\section{How the density rise responds to a change of condition}

A nitrogen plasma at 5 mTorr is switched from a low to a high power level and then absorbs a constant 300 W. Its density climbs from a starting value $n_0$ to a final value $n_f$ at a rate $\gamma$. One condition is now changed. Do $n_f$ and $\gamma$ go up or down, and by what factor? Five changes are treated below: more power, a lower starting density, more ion energy at the wall, a higher collisional cost, and a shorter chamber.

\subsection{The law of the rise}

Electron temperature $T_e$ and all energies $\mathcal{E}$ are written in volts, so that $e\mathcal{E}$ is an energy. The plasma has one positive ion species, N$_2^+$, and Maxwellian electrons of equal density. Let $n$ be the volume-averaged density, $V$ the plasma volume and $A$ the wall area. With ionization frequency $\nu_{iz}$ and wall-loss frequency $\nu_L$, the balances of particles and electron energy are
\begin{equation}
\frac{dn}{dt}=(\nu_{iz}-\nu_L)\,n ,
\label{eq:particles}
\end{equation}
\begin{equation}
\frac{d}{dt}\left(\frac32 nT_e\right)=\frac{P}{eV}-\nu_{iz}n\,\mathcal{E}_c-\nu_L n\,\mathcal{E}_w .
\label{eq:energy}
\end{equation}
Here $P$ is the total absorbed power, $\mathcal{E}_c$ is the collisional energy spent per ion created, and $\mathcal{E}_w$ is the energy carried to the wall per electron--ion pair lost.

For floating walls and a collisionless sheath, $\mathcal{E}_w$ has three parts. A Maxwellian electron flux delivers $2T_e$ per electron. An ion enters the sheath at the Bohm speed $u_B=\sqrt{eT_e/M}$, hence with energy $T_e/2$. It then gains the sheath voltage $V_s$, which follows from equal electron and ion fluxes:
\begin{equation}
\frac14\sqrt{\frac{8eT_e}{\pi m}}\;e^{-V_s/T_e}=u_B
\quad\Rightarrow\quad
V_s=\frac{T_e}{2}\ln\frac{M}{2\pi m}.
\end{equation}
Therefore
\begin{equation}
\mathcal{E}_w=\kappa T_e,\qquad
\kappa=\frac52+\frac12\ln\frac{M}{2\pi m}.
\label{eq:wall}
\end{equation}

Now let $T_e$ and the energies be constant during the rise, while $\nu_{iz}$ takes whatever value the particle balance requires. Equation~(\ref{eq:particles}) gives $\nu_{iz}n=dn/dt+\nu_Ln$. Inserting this in Eq.~(\ref{eq:energy}) yields
\begin{equation}
\mathcal{E}_b\frac{dn}{dt}=\frac{P}{eV}-\nu_L\mathcal{E}_T\,n,
\qquad
\mathcal{E}_b=\mathcal{E}_c+\frac32T_e,\quad
\mathcal{E}_T=\mathcal{E}_c+\mathcal{E}_w .
\label{eq:line}
\end{equation}
The solution is
\begin{equation}
n(t)=n_f+(n_0-n_f)e^{-\gamma t},\qquad
n_f=\frac{P}{eV\nu_L\mathcal{E}_T},\qquad
\gamma=\nu_L\frac{\mathcal{E}_T}{\mathcal{E}_b}.
\label{eq:rise}
\end{equation}
Two different energies appear because two different things are bought. Adding a pair to the plasma costs $\mathcal{E}_b$: the collisional cost plus the thermal energy of the new electron. Replacing a pair lost to the wall costs $\mathcal{E}_T$. Since $\kappa>3/2$, $\mathcal{E}_T>\mathcal{E}_b$ and the density rises faster than $\nu_L$.

\subsection{Why the temperature may be held}

Let ionization follow $\nu_{iz}=\nu_0\exp(-\mathcal{E}_a/T)$, with $\nu_0$ fixed by the gas density, and let $T_e$ be the temperature at which $\nu_{iz}=\nu_L$. Hold $\mathcal{E}_c$, $\mathcal{E}_w$ and $\nu_L$ fixed, but let the temperature $T$ vary. Linearize Eqs.~(\ref{eq:particles}) and (\ref{eq:energy}) about the final state with $u=(n-n_f)/n_f$ and $\theta=(T-T_e)/T_e$:
\begin{equation}
\frac{1}{\nu_L}\frac{du}{dt}=\frac{\mathcal{E}_a}{T_e}\theta,\qquad
\frac{1}{\nu_L}\frac{d\theta}{dt}=-\frac{2\mathcal{E}_T}{3T_e}u-\frac{2\mathcal{E}_a\mathcal{E}_b}{3T_e^2}\theta .
\end{equation}
Solutions proportional to $e^{-s\nu_Lt}$ require
\begin{equation}
a s^2-\mathcal{E}_b s+\mathcal{E}_T=0,\qquad a=\frac{3T_e^2}{2\mathcal{E}_a}.
\label{eq:roots}
\end{equation}
As $a\to0$, the smaller root tends to $\mathcal{E}_T/\mathcal{E}_b$, which is $\gamma/\nu_L$. The larger root grows as $\mathcal{E}_b/a$; it describes the temperature transient. The time origin in Eq.~(\ref{eq:rise}) is placed after this transient.

\subsection{The reference case}

The chamber is a cylinder of radius 15 cm and length 10 cm, and the ion mass is 28 amu. The model uses these assumed parameters: $T_e=$ 3 V, $\mathcal{E}_c=$ 100 V, $\mathcal{E}_a=$ 16 V, a gas temperature of 400 K, and a ratio $h=$ 0.4 of the density at the sheath edge to the mean density. The loss frequency is then
\begin{equation}
\nu_L=h\,u_B\frac{A}{V}.
\label{eq:loss}
\end{equation}
The results are those of this model discharge.

Equation~(\ref{eq:wall}) gives $\mathcal{E}_w=$ 21.0 V, so that $\mathcal{E}_T=$ 121 V and $\mathcal{E}_b=$ 104 V. The loss frequency is 4.29 × 10⁴ s$^{-1}$, and $\gamma$ exceeds it by the factor 1.16. The density tends to $n_f=$ 5.11 × 10¹⁶ m$^{-3}$ with time constant $1/\gamma=$ 20.1 $\mu$s.

The larger root of Eq.~(\ref{eq:roots}) gives a temperature transient of 0.19 $\mu$s. The smaller root differs from $\mathcal{E}_T/\mathcal{E}_b$ by 0.95 per cent. At the stated pressure and gas temperature the gas density is 1.21 × 10²⁰ m$^{-3}$; the final plasma density is a fraction 4.2 × 10⁻⁴ of it. The gas density is held constant.

The rise starts from $n_0=$ 3 × 10¹⁶ m$^{-3}$. A useful measure is the time $t_*$ at which $n$ reaches nine tenths of its own final value. For $n_0<9n_f/10$, Eq.~(\ref{eq:rise}) gives
\begin{equation}
t_*=\frac1\gamma\ln\left[10\left(1-\frac{n_0}{n_f}\right)\right].
\label{eq:time}
\end{equation}
Here $t_*=$ 28.5 $\mu$s.

The constant-energy premise can be examined at the start as well. Equations~(\ref{eq:particles}) and (\ref{eq:rise}) require
\begin{equation}
\frac{\nu_{iz}(0)}{\nu_L}=1+\frac{\gamma}{\nu_L}\left(\frac{n_f}{n_0}-1\right),
\label{eq:excess}
\end{equation}
which is 1.81 here. By the exponential ionization law, this corresponds to a temperature 13 per cent above $T_e$. The predictions below omit the effect of this excess on $\mathcal{E}_c$, $\mathcal{E}_w$ and $\nu_L$.

\subsection{A line to reason with}

By Eq.~(\ref{eq:line}), the growth $dn/dt$ is a falling straight line when regarded as a function of $n$. Its value at $n=0$ is
\begin{equation}
G=\gamma n_f=\frac{P}{eV\mathcal{E}_b},
\label{eq:intercept}
\end{equation}
its slope is $-\gamma$, and it reaches zero at $n_f$. The value $G$ contains neither the loss frequency nor the wall energy: an empty plasma has no pairs to replace. To predict a response, ask first whether the change acts on $G$, on the slope, or on the starting point.

\subsection{Change 1: more absorbed power}

\textbf{Reasoning.} Raise the power from 300 W to 400 W. Each pair costs as much as before, and the wall removes pairs at the same frequency. The line shifts upward without changing its slope. Hence $n_f$ rises in proportion to $P$, while $\gamma$ stays the same. Growth is faster at every given density, so any density below the old $n_f$ and above $n_0$ is reached sooner. Yet $t_*$ becomes longer, because its target has moved up: $n_0/n_f$ falls in Eq.~(\ref{eq:time}).

\textbf{Calculation.} The final density becomes 6.81 × 10¹⁶ m$^{-3}$, larger by the factor 1.33. The time constant remains 20.1 $\mu$s. The time $t_*$ grows from 28.5 to 34.7 $\mu$s. The old target, nine tenths of the old final density, is now passed after 10.9 $\mu$s. More power thus shortens the time to a fixed density and lengthens the time to a fixed fraction of the final density.

\subsection{Change 2: a lower starting density}

\textbf{Reasoning.} Return to 300 W, but let a longer preceding low-power interval reduce $n_0$ to 2 × 10¹⁶ m$^{-3}$. The line is untouched, so $n_f$ and $\gamma$ keep their values. The plasma begins farther to the left on the line, where growth is larger, but it has more ground to cover. Once it reaches the old starting density, it repeats the old rise. The delay is therefore the time needed to go from the new $n_0'$ to the old $n_0$:
\begin{equation}
\Delta t=\frac1\gamma\ln\frac{n_f-n_0'}{n_f-n_0}.
\end{equation}

\textbf{Calculation.} The delay is 7.83 $\mu$s, and $t_*$ becomes 36.4 $\mu$s. The initial growth rises by the factor 1.47. Equation~(\ref{eq:excess}) now demands an initial temperature 24 per cent above $T_e$, more than in the reference case.

\subsection{Change 3: more ion energy at the wall}

\textbf{Reasoning.} Restore the reference $n_0$. A wall bias now adds $\Delta=$ 40 V to the mean ion impact energy. The total absorbed power, including the bias power, stays at 300 W, and $T_e$, $\mathcal{E}_c$, $\nu_L$ and the electron wall energy are unchanged. Replacing a lost pair has become dearer; adding a pair has not. Thus $G$ is fixed and the line becomes steeper. The final density falls and the rate rises by reciprocal factors:
\begin{equation}
\frac{n_f'}{n_f}=\frac{\mathcal{E}_T}{\mathcal{E}_T+\Delta},\qquad
\frac{\gamma'}{\gamma}=\frac{\mathcal{E}_T+\Delta}{\mathcal{E}_T}.
\end{equation}
The larger $\gamma$ does not mean larger growth. At every positive density the new line lies below the old one. The plasma settles sooner because it settles at a lower density.

\textbf{Calculation.} The final density is multiplied by 0.752 and becomes 3.84 × 10¹⁶ m$^{-3}$. The rate is multiplied by 1.33, which gives a time constant of 15.1 $\mu$s. Both effects reduce $t_*$, now 11.8 $\mu$s. The ratio $\gamma/\nu_L$ has grown to 1.54.

\subsection{Change 4: a higher collisional cost}

\textbf{Reasoning.} Remove the bias and add the same $\Delta=$ 40 V to $\mathcal{E}_c$ instead. In the model this stands for an extra inelastic loss that leaves $T_e$, $\nu_L$ and the ion species unchanged. In the steady state it does not matter where a pair spends its energy, so $n_f$ falls by the same factor as in Change~3. During the rise it does matter. The extra cost is charged for every pair created, including those that add to the density. Both $\mathcal{E}_T$ and $\mathcal{E}_b$ increase by $\Delta$, and
\begin{equation}
\frac{\gamma'}{\gamma}=\frac{1+\Delta/\mathcal{E}_T}{1+\Delta/\mathcal{E}_b}<1,
\end{equation}
because $\mathcal{E}_T>\mathcal{E}_b$. The rate moves down towards $\nu_L$. For a small change,
\begin{equation}
\frac{\partial\ln\gamma}{\partial\mathcal{E}_c}
=-\frac{\mathcal{E}_w-\frac32T_e}{\mathcal{E}_T\mathcal{E}_b}.
\end{equation}

\textbf{Calculation.} The final density is again 3.84 × 10¹⁶ m$^{-3}$, but the rate is multiplied by 0.962. The time constant becomes 20.9 $\mu$s, and $t_*$ is 16.3 $\mu$s. This is shorter than the reference value, since the lower target outweighs the lower rate, but longer than in Change~3. Equal final densities can therefore hide different energy losses, and the rate tells them apart.

The density $n$ is the variable against which the growth $dn/dt$ is plotted for the reference case and Changes 1, 3 and 4, with the chamber, $T_e=$ 3 V and $\nu_L$ held fixed; the power is 300 W, except for 400 W in Change 1. More power shifts the reference line upward without changing its slope. The lines for extra ion energy and extra collisional cost reach zero at the same $n_f$, but only the first starts from the reference value of $G$ at $n=0$.

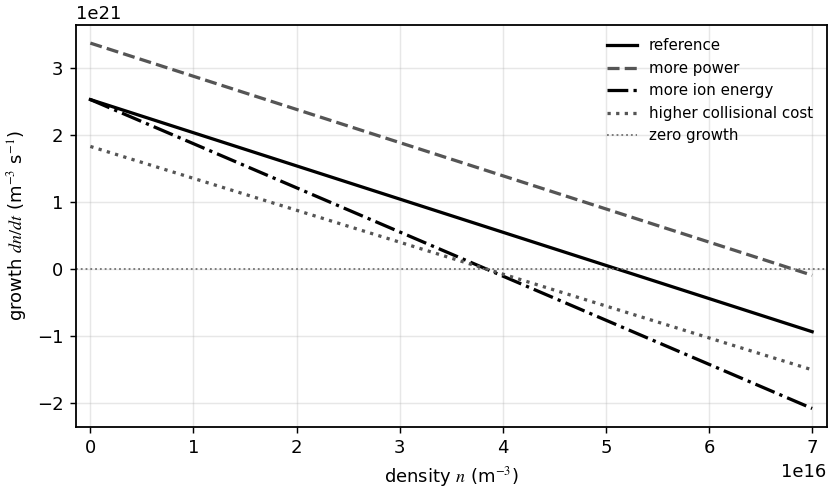

\subsection{Change 5: a shorter chamber}

\textbf{Reasoning.} Restore $\mathcal{E}_c$ and reduce the chamber length from 10 cm to 5 cm at constant radius. Keep $h$, $\mathcal{E}_c$, $\mathcal{E}_a$ and the gas density fixed. The ratio $A/V$ rises by a factor $r$, so pairs reach the wall sooner and $\gamma$ increases. The final density depends on a different combination, because $V\nu_L=hu_BA$. The smaller total area tends to raise $n_f$.

Faster loss also calls for more ionization per electron. The temperature at which the two balance changes from $T_e$ to $xT_e$, where
\begin{equation}
\exp\left[\frac{\mathcal{E}_a}{T_e}\left(1-\frac1x\right)\right]=r\sqrt{x}.
\label{eq:temperature}
\end{equation}
The square root is the change of the Bohm speed. At $x=1$ the left side is smaller than the right, so the solution sought lies above 1. The hotter plasma loses ions still faster, which adds to the rise of $\gamma$. It also pays more wall energy, which offsets part of the gain in $n_f$.

\textbf{Calculation.} The surface-to-volume ratio grows by $r=$ 1.60, and Eq.~(\ref{eq:temperature}) gives $x=$ 1.11, or a temperature of 3.33 V. With the new $\nu_L$, $\mathcal{E}_T$ and $\mathcal{E}_b$, the rate grows by the factor 1.71, more than $r$ itself. The final density grows by 1.17, less than the factor 1.25 that the area alone would give. The time $t_*$ falls to 18.9 $\mu$s: the higher rate outweighs the higher target.

\subsection{The responses compared}

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & $n_f$ (m$^{-3}$) & $1/\gamma$ ($\mu$s) & $t_*$ ($\mu$s)\\
\hline
Reference & 5.11 × 10¹⁶ & 20.1 & 28.5\\
More power & 6.81 × 10¹⁶ & 20.1 & 34.7\\
Lower starting density & 5.11 × 10¹⁶ & 20.1 & 36.4\\
More ion energy & 3.84 × 10¹⁶ & 15.1 & 11.8\\
Higher collisional cost & 3.84 × 10¹⁶ & 20.9 & 16.3\\
Shorter chamber & 5.95 × 10¹⁶ & 11.8 & 18.9\\
\hline
\end{tabular}
\end{center}

The product $\gamma n_f$ separates the causes at fixed power and volume. By Eq.~(\ref{eq:intercept}) it measures $\mathcal{E}_b$ alone. Extra ion energy leaves the product unchanged; extra collisional cost lowers it, here by the factor 0.723.